## Recombination through correlated dangling bonds: limits and scaling

Let $N$ amphoteric Si dangling bonds per area be positive, neutral or negative, with fractions $f_+,f_0,f_-$ summing to one. Surface densities are $n$ (electrons) and $p$ (holes), and both carriers have thermal speed $v$. Cross-sections are $s_{n0},s_{p0}$ for the neutral state, $s_{n+}$ for electron capture by the positive state and $s_{p-}$ for hole capture by the negative state. Thermal emission is set to zero. Steady state requires

$$f_+n s_{n+}=f_0p s_{p0},\qquad f_-p s_{p-}=f_0n s_{n0}.$$

Normalisation gives $f_0$, and the total electron capture rate $U=vNn(s_{n0}f_0+s_{n+}f_+)$ becomes

$$U=\frac{vN(ns_{n0}+ps_{p0})}{1+\dfrac{ps_{p0}}{ns_{n+}}+\dfrac{ns_{n0}}{ps_{p-}}}.$$

### Dimensionless form

Nine quantities containing length and time form seven dimensionless groups. The rate equations reduce these to four:

$$g=\frac{U}{vNps_{p0}},\quad u=\frac{ns_{n0}}{ps_{p0}},\quad k_n=\frac{s_{n+}}{s_{n0}},\quad k_p=\frac{s_{p-}}{s_{p0}},$$

$$g=\frac{1+u}{1+1/(k_nu)+u/k_p}.$$

Expansion in one group, with the others fixed, gives:

| Limit | Leading $g$ | Correction factor |
|---|---|---|
| $u\to0$ | $k_nu$ | $1+(1-k_n)u$ |
| $u\to\infty$ | $k_p$ | $1+(1-k_p)/u$ |
| $k_n\to0$ | $k_nu(1+u)$ | $1-k_nu(1+u/k_p)$ |
| $k_n\to\infty$ | $(1+u)/(1+u/k_p)$ | $1-1/[k_nu(1+u/k_p)]$ |
| $k_p\to0$ | $k_p(1+u)/u$ | $1-k_p[1+1/(k_nu)]/u$ |
| $k_p\to\infty$ | $(1+u)/[1+1/(k_nu)]$ | $1-k_nu^2/[k_p(1+k_nu)]$ |

The leading forms in $k_n$ cross at $k_n=1/[u(1+u/k_p)]$, and those in $k_p$ at $k_p=u/[1+1/(k_nu)]$. Populations cross at $u=1/k_n$ ($f_+=f_0$) and $u=k_p$ ($f_-=f_0$). If $k_nk_p>1$, the neutral state is the most populated between them. Deep inside this window, $g\simeq(1+u)[1-1/(k_nu)-u/k_p]$.

### Negative charge on the oxide

Let the total interface charge, oxide plus defects, be $-Q$ per area. The p-type silicon has acceptor density $N_A$ and edge densities $n_d$ and $p_d=N_A+n_d$. With Boltzmann statistics and flat quasi-Fermi levels, upward bending $wk_BT$ gives $p=p_de^w$ and $n=n_de^{-w}$, so $np$ is fixed. Integrating Poisson's equation once yields

$$\frac{Q^2}{2\varepsilon k_BT}\equiv P=p_d(e^w-1)+n_d(e^{-w}-1)-N_Aw.$$

For large $Q$, $p\simeq P$ and

$$U\simeq\frac{vNs_{n+}n_dp_d}{P}\left[1-\frac{p_d+n_d+N_A\ln(P/p_d)}{P}\right]\propto Q^{-2}\ \text{to leading order}.$$

For $u\to0$ at fixed $y=k_nu$, $g\to y/(1+y)$. At fixed $np$, $p\propto u^{-1/2}$, hence $U\propto\sqrt y/(1+y)$. This peaks at $y=1$, the $f_+=f_0$ crossover, where

$$p_*=\sqrt{n_dp_ds_{n+}/s_{p0}},\qquad U_*\simeq\tfrac12vN\sqrt{n_dp_ds_{n+}s_{p0}}.$$

### Numbers

Take 300 K and the compiled silicon dielectric constant 11.7 (Ioffe Institute, 300 K), with $\varepsilon=11.7\,\varepsilon_0$. The assumed model parameters are:

- $v=$ 10⁷ cm/s and $N=$ 10¹⁰ cm⁻²
- $N_A=$ 10¹⁶ cm⁻³ and $n_d=$ 10¹⁵ cm⁻³
- $s_{n0}=$ 2 × 10⁻¹⁶ cm² and $s_{p0}=$ 10⁻¹⁶ cm²
- $s_{n+}=$ 2 × 10⁻¹⁴ cm² and $s_{p-}=$ 5 × 10⁻¹⁵ cm²
- $Q/q=$ 10¹² cm⁻² for the strongly charged case, where $q$ is the elementary charge

With $S=U/n_d$, the full expressions give:

| Case | $Q/q$ (cm⁻²) | $u$ | $S$ (cm/s) |
|---|---|---|---|
| Flat band | 0 | 0.182 | 123 |
| $f_+=f_0$ | 8.31 × 10¹⁰ | 0.0100 | 237 |
| Strong charge | 10¹² | 2.35 × 10⁻⁶ | 7.19 |

In this model, weak negative charge raises recombination by supplying holes to neutral defects. Beyond the peak, electron capture by positive defects limits the rate, and further charge suppresses it.

Compared with its flat-band value, $S$ from the full expression is higher at weak negative charge and lower at strong charge. It is plotted against $Q/q$ with $N_A=$ 10¹⁶ cm⁻³, $n_d=$ 10¹⁵ cm⁻³ and the other model parameters fixed at the values listed above. The maximum lies close to the $f_+=f_0$ crossover at $Q/q=$ 8.31 × 10¹⁰ cm⁻².

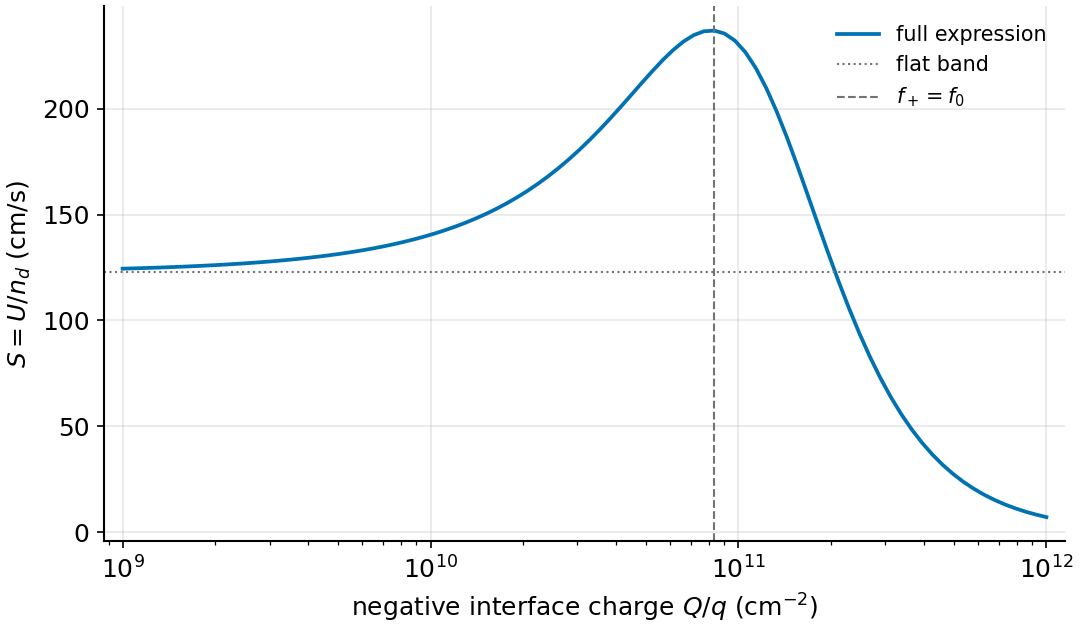

